# Cancelling the quadratic voltage coefficient of a Ta2O5/SiO2 laminate

## Result and conventions

A capacitor dielectric consists of layers $i=1,\dots,n$ in series. Layer $i$ carries the voltage $V_i$, and its differential capacitance is

$$c_i(V_i)=\frac{dQ_i}{dV_i}=C_i\,(1+a_iV_i^2),\qquad C_i>0 .$$

The coefficient $a_i$ has the unit $\mathrm{V^{-2}}$ and may have either sign. Then the stack, with total voltage $V=\sum_i V_i$, has the differential capacitance

$$c(V)=\frac{dQ}{dV}=C\,(1+aV^2)+O(V^4),$$

$$\frac1C=\sum_i\frac1{C_i},\qquad a=\sum_i a_i\left(\frac{C}{C_i}\right)^3 .$$

The quadratic coefficient of the stack vanishes when

$$\sum_i\frac{a_i}{C_i^3}=0 .$$

The premises common to both derivations are:

- The charge of each layer is a single-valued function of its own voltage, with $Q_i=0$ at $V_i=0$.
- The interfaces between layers carry no net charge, so every layer has the same charge $Q$.
- The voltages stay in the range around zero where $1+a_iV_i^2>0$, so each $Q_i(V_i)$ is increasing.

The abbreviation $p_i=C/C_i$ is used throughout. By the definition of $C$, these positive numbers satisfy $\sum_i p_i=1$. In the linear limit, $p_i$ is the fraction of the voltage that falls across layer $i$.

## Route 1: reverse the charge series

**Step 1: charge of one layer.** Integration of the differential capacitance from zero gives

$$Q=C_i\left(V_i+\frac{a_i}{3}V_i^3\right).$$

**Step 2: voltage of one layer.** Write $q_i=Q/C_i$. The equation becomes $V_i=q_i-a_iV_i^3/3$. To lowest order $V_i=q_i$, and inserting this in the cubic term gives

$$V_i=\frac{Q}{C_i}-\frac{a_i}{3}\frac{Q^3}{C_i^3}+O(Q^5).$$

**Step 3: add the voltages.** The charge is common to all layers, so the terms add power by power:

$$V=\frac QC-\frac{Q^3}{3}\sum_i\frac{a_i}{C_i^3}+O(Q^5).$$

**Step 4: return to charge as a function of voltage.** Multiply by $C$ and move the cubic term to the other side. In that term $Q$ may be replaced by $CV$, because the difference is of fifth order:

$$Q=CV+\frac{C^4V^3}{3}\sum_i\frac{a_i}{C_i^3}+O(V^5).$$

**Step 5: differentiate.**

$$\frac{dQ}{dV}=C\left[1+V^2\,C^3\sum_i\frac{a_i}{C_i^3}\right]+O(V^4).$$

The factor of $V^2$ in the bracket is $a=\sum_i a_ip_i^3$, as stated. Since $C^3>0$, it vanishes exactly when $\sum_i a_i/C_i^3=0$.

## Route 2: make the co-energy stationary

This route needs no reversed series. It obtains the capacitance as the second derivative of a stationary value.

**Step 1: define the co-energy.** For one layer it is the integral of charge over voltage:

$$w_i(v_i)=\int_0^{v_i}Q_i(u)\,du=C_i\left(\frac{v_i^2}{2}+\frac{a_iv_i^4}{12}\right).$$

For the stack, consider $W=\sum_i w_i(v_i)$ with the trial voltages $v_i$ constrained by $\sum_i v_i=V$.

**Step 2: identify the physical state.** With a Lagrange multiplier $\lambda$ for the constraint, stationarity requires

$$w_i'(v_i)=Q_i(v_i)=\lambda\quad\text{for every }i .$$

This is the condition of equal charge, so the stationary point is the physical state and $\lambda=Q$. Since $w_i''=c_i>0$, the point is a minimum.

**Step 3: connect the minimum to the capacitance.** Let $W^*(V)$ be the minimum value. Then

$$\frac{dW^*}{dV}=\sum_i w_i'\frac{dv_i}{dV}=Q\,\frac{d}{dV}\sum_i v_i=Q,$$

and therefore $c(V)=d^2W^*/dV^2$.

**Step 4: bound the error of the linear voltage divider.** The linearised conditions $C_iv_i=\lambda$ and $\sum_iv_i=V$ give $v_i=p_iV$. By the implicit function theorem the full solution $v_i(V)$ is smooth near zero. Reversing the signs of $V$, $\lambda$ and all $v_i$ turns a solution into a solution, so $v_i(V)$ is odd. Hence

$$v_i=p_iV+\delta_i,\qquad \delta_i=O(V^3),\qquad \sum_i\delta_i=0 .$$

**Step 5: evaluate the minimum.** Insert this form in the quadratic part of $W$ and use $C_ip_i=C$:

$$\frac12\sum_iC_iv_i^2=\frac{CV^2}{2}\sum_ip_i+CV\sum_i\delta_i+\frac12\sum_iC_i\delta_i^2 .$$

The first sum is 1, the second is 0, and the last term is $O(V^6)$. In the quartic part, replacing $v_i$ by $p_iV$ also causes an error of $O(V^6)$. With $C_ip_i^4=Cp_i^3$ the result is

$$W^*=\frac{CV^2}{2}+\frac{CV^4}{12}\sum_ia_ip_i^3+O(V^6).$$

**Step 6: differentiate twice.** Since $W^*$ is smooth and even, the remainder contributes $O(V^4)$:

$$c(V)=C\left[1+V^2\sum_ia_ip_i^3\right]+O(V^4).$$

This is again $a=\sum_ia_i(C/C_i)^3$, with the same condition for cancellation.

## What each route assumes

Both routes use the three premises listed at the start. They differ in what the mathematics needs beyond them.

**Route 1** needs the charge function of every layer to have a reversible power series. It doesn't need the capacitance to be even in voltage: a linear term can be carried through the same steps.

**Route 2** needs a smooth stationary solution, and its evaluation uses evenness. If a layer had a term linear in $V_i$, the correction $\delta_i$ could start at $V^2$. Then $\frac12\sum_iC_i\delta_i^2$ would be of order $V^4$, the very order that determines $a$, and the linear voltage divider would no longer suffice.

### When evenness is dropped

Let $c_i=C_i(1+b_iV_i+a_iV_i^2)$. Integration gives $q_i=V_i+b_iV_i^2/2+a_iV_i^3/3$, whose reversed series is

$$V_i=q_i-\frac{b_i}{2}q_i^2+\left(\frac{b_i^2}{2}-\frac{a_i}{3}\right)q_i^3+O(q_i^4).$$

Put $y=Q/C$, so that $q_i=p_iy$, and add the layers. The stack has a series of the same form, with its own coefficients $b$ and $a$. Comparing the second and third powers of $y$ gives

$$b=\sum_ib_ip_i^2,\qquad \frac{b^2}{2}-\frac a3=\sum_i\left(\frac{b_i^2}{2}-\frac{a_i}{3}\right)p_i^3,$$

and hence

$$a=\sum_ia_ip_i^3-\frac32\left[\sum_ip_i(b_ip_i)^2-\Big(\sum_ip_i(b_ip_i)\Big)^2\right].$$

The bracket is the variance of the numbers $b_ip_i$ with weights $p_i$. It is never negative. Linear coefficients therefore lower $a$, unless $b_i/C_i$ is the same for all layers, in which case they leave it unchanged.

### When an interface holds fixed charge

A fixed sheet charge at an interface makes the layer charges differ by constants. Layer $i$ can then have a voltage $u_i$ even at $V=0$. With $V_i=u_i+x_i$,

$$1+a_i(u_i+x_i)^2=(1+a_iu_i^2)+2a_iu_ix_i+a_ix_i^2 .$$

The middle term is linear in the added voltage $x_i$. The simple cancellation rule must then be replaced by the formula with $b_i$, using the capacitances and coefficients at the offset $u_i$.

## Why the ratio appears cubed

Two of the three factors come from the voltage divider: the relative change of layer $i$ is

$$a_iV_i^2=r_iV^2,\qquad r_i=a_ip_i^2,$$

to second order. The third comes from the series connection. Differentiating $1/C=\sum_i1/C_i$ gives

$$\frac{\delta C}{C}=\sum_ip_i\frac{\delta C_i}{C_i}.$$

Thus $a=\sum_ip_ir_i$ is a weighted mean of the layers' relative changes. Cancellation means that this mean is zero.

The rule keeps its form if the coefficients refer to the ratio $Q/V$ instead of $dQ/dV$. Since $Q/V=C(1+aV^2/3)$ to second order, every coefficient is divided by 3, in the layers and in the stack alike. The two definitions must not be mixed within one sum.

## Thickness rule for the laminate

Let each layer have area $A$, thickness $d_i$ and field $E_i=V_i/d_i$. Define its relative permittivity $\kappa_i$ and field coefficient $\beta_i$ by

$$\frac{dD_i}{dE_i}=\varepsilon_0\kappa_i(1+\beta_iE_i^2).$$

Then $C_i=\varepsilon_0\kappa_iA/d_i$ and $a_i=\beta_i/d_i^2$. Substitution in the general result gives

$$a=\frac{\displaystyle\sum_i\beta_id_i/\kappa_i^3}{\displaystyle\Big(\sum_id_i/\kappa_i\Big)^3}.$$

For a Ta2O5 layer (T) in series with an SiO2 layer (S), with $\beta_T$ and $\beta_S$ of opposite sign, the coefficient vanishes at

$$\frac{d_S}{d_T}=-\frac{\beta_T}{\beta_S}\left(\frac{\kappa_S}{\kappa_T}\right)^3 .$$

Area and layer order do not enter. Scaling both thicknesses by one factor preserves the balance and divides the capacitance by that factor.

### Model laminate

The following numbers belong to a model of this stack, not to measured films. The assumed relative permittivities are $\kappa_T$ = 25 and $\kappa_S$ = 4. The assumed field coefficients are $\beta_T$ = 0.05 $\mathrm{nm^2/V^2}$ and $\beta_S$ = −0.002 $\mathrm{nm^2/V^2}$. The electrodes are ideal conductors, and the T layer is 10 nm thick.

The balance condition gives $d_S$ = 1.02 nm. At a total voltage of 1 V, the linear divider places 0.610 V on T and 0.390 V on S. The contributions to $a$ are 1.13 × 10⁻⁴ $\mathrm{V^{-2}}$ from T and −1.13 × 10⁻⁴ $\mathrm{V^{-2}}$ from S, which cancel.

Changing $d_S$ at fixed $d_T$ gives:

| $d_S$ (nm) | $C/A$ ($\mathrm{F/m^2}$) | $a$ ($\mathrm{V^{-2}}$) |
|---:|---:|---:|
| 0 | 0.0221 | 5.00 × 10⁻⁴ |
| 0.5 | 0.0169 | 1.13 × 10⁻⁴ |
| 1.02 | 0.0135 | 0 |
| 2 | 0.00984 | −4.18 × 10⁻⁵ |

The sign change follows from the numerator of $a$, which is linear in $d_S$. At balance that numerator is zero, so differentiating the quotient leaves

$$\frac{\partial a}{\partial d_S}=\frac{\beta_S}{\kappa_S^3\,(d_T/\kappa_T+d_S/\kappa_S)^3}.$$

For the model this slope is −1.11 × 10⁻⁴ $\mathrm{V^{-2}}$ per nm. It converts a small thickness error into the resulting quadratic coefficient.

$d_S$ is varied in the plot of $a$ and its two contributions, with $d_T$ = 10 nm and the model's permittivities and field coefficients held fixed. The positive contribution of T and the negative one of S cancel at the marked thickness of 1.02 nm. The curve of $a$ falls steeply on the thinner side of this balance and stays slightly negative on the thicker side.

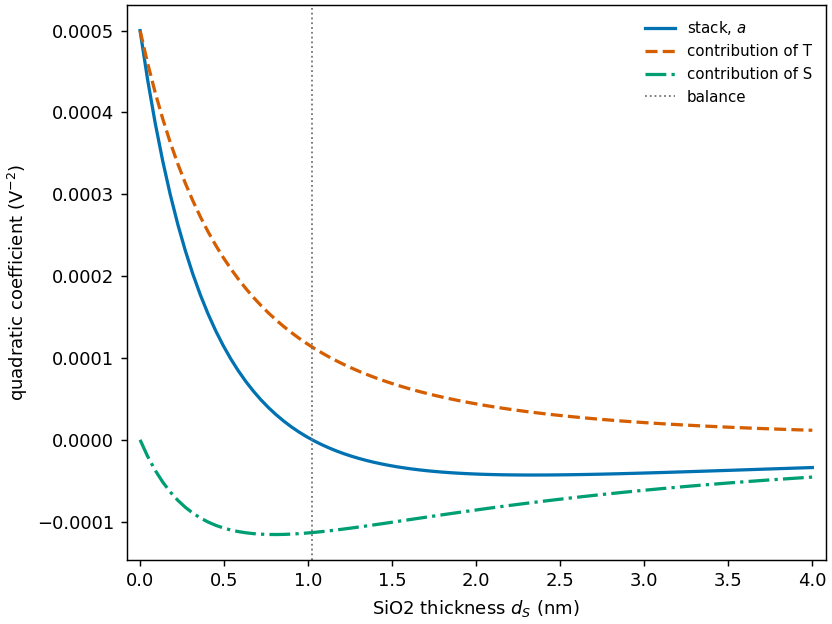

An electrode can be included as another series layer if its charge depends on its own voltage alone. If that layer is linear, its $a_i$ is zero and the sum $\sum_ia_i/C_i^3$ is unchanged. A balanced laminate therefore remains balanced, although its total capacitance falls.

## What remains after cancellation

Take the layer law $C_i(1+a_iV_i^2)$ to hold without a fourth-order term. Route 1 can then be continued by one order:

$$V_i=q_i-\frac{a_i}{3}q_i^3+\frac{a_i^2}{3}q_i^5+O(q_i^7).$$

With $y=Q/C$, adding the layers gives

$$V=y-\frac a3y^3+\frac{y^5}{3}\sum_ia_i^2p_i^5+O(y^7).$$

Reversing this series and differentiating yields

$$\frac{c(V)}{C}=1+aV^2-\frac53V^4\left[\sum_ip_ir_i^2-\Big(\sum_ip_ir_i\Big)^2\right]+O(V^6).$$

The bracket is the variance of $r_i=a_ip_i^2$ with weights $p_i$. At balance the mean of $r_i$ is zero, but the variance is positive as long as the layers are nonlinear. The leading residual change is therefore negative.

Route 2 confirms this sign. The linear divider $v_i=p_iV$ is an admissible trial state, so its co-energy cannot lie below the minimum:

$$W^*(V)\le\frac{CV^2}{2}+\frac{CaV^4}{12}.$$

The first omitted term of $W^*$ thus cannot be positive.

In the balanced model at 1 V, the fourth-order term changes the capacitance by the fraction −9.00 × 10⁻⁸. Its magnitude is less than a thousandth of the second-order contribution of either layer.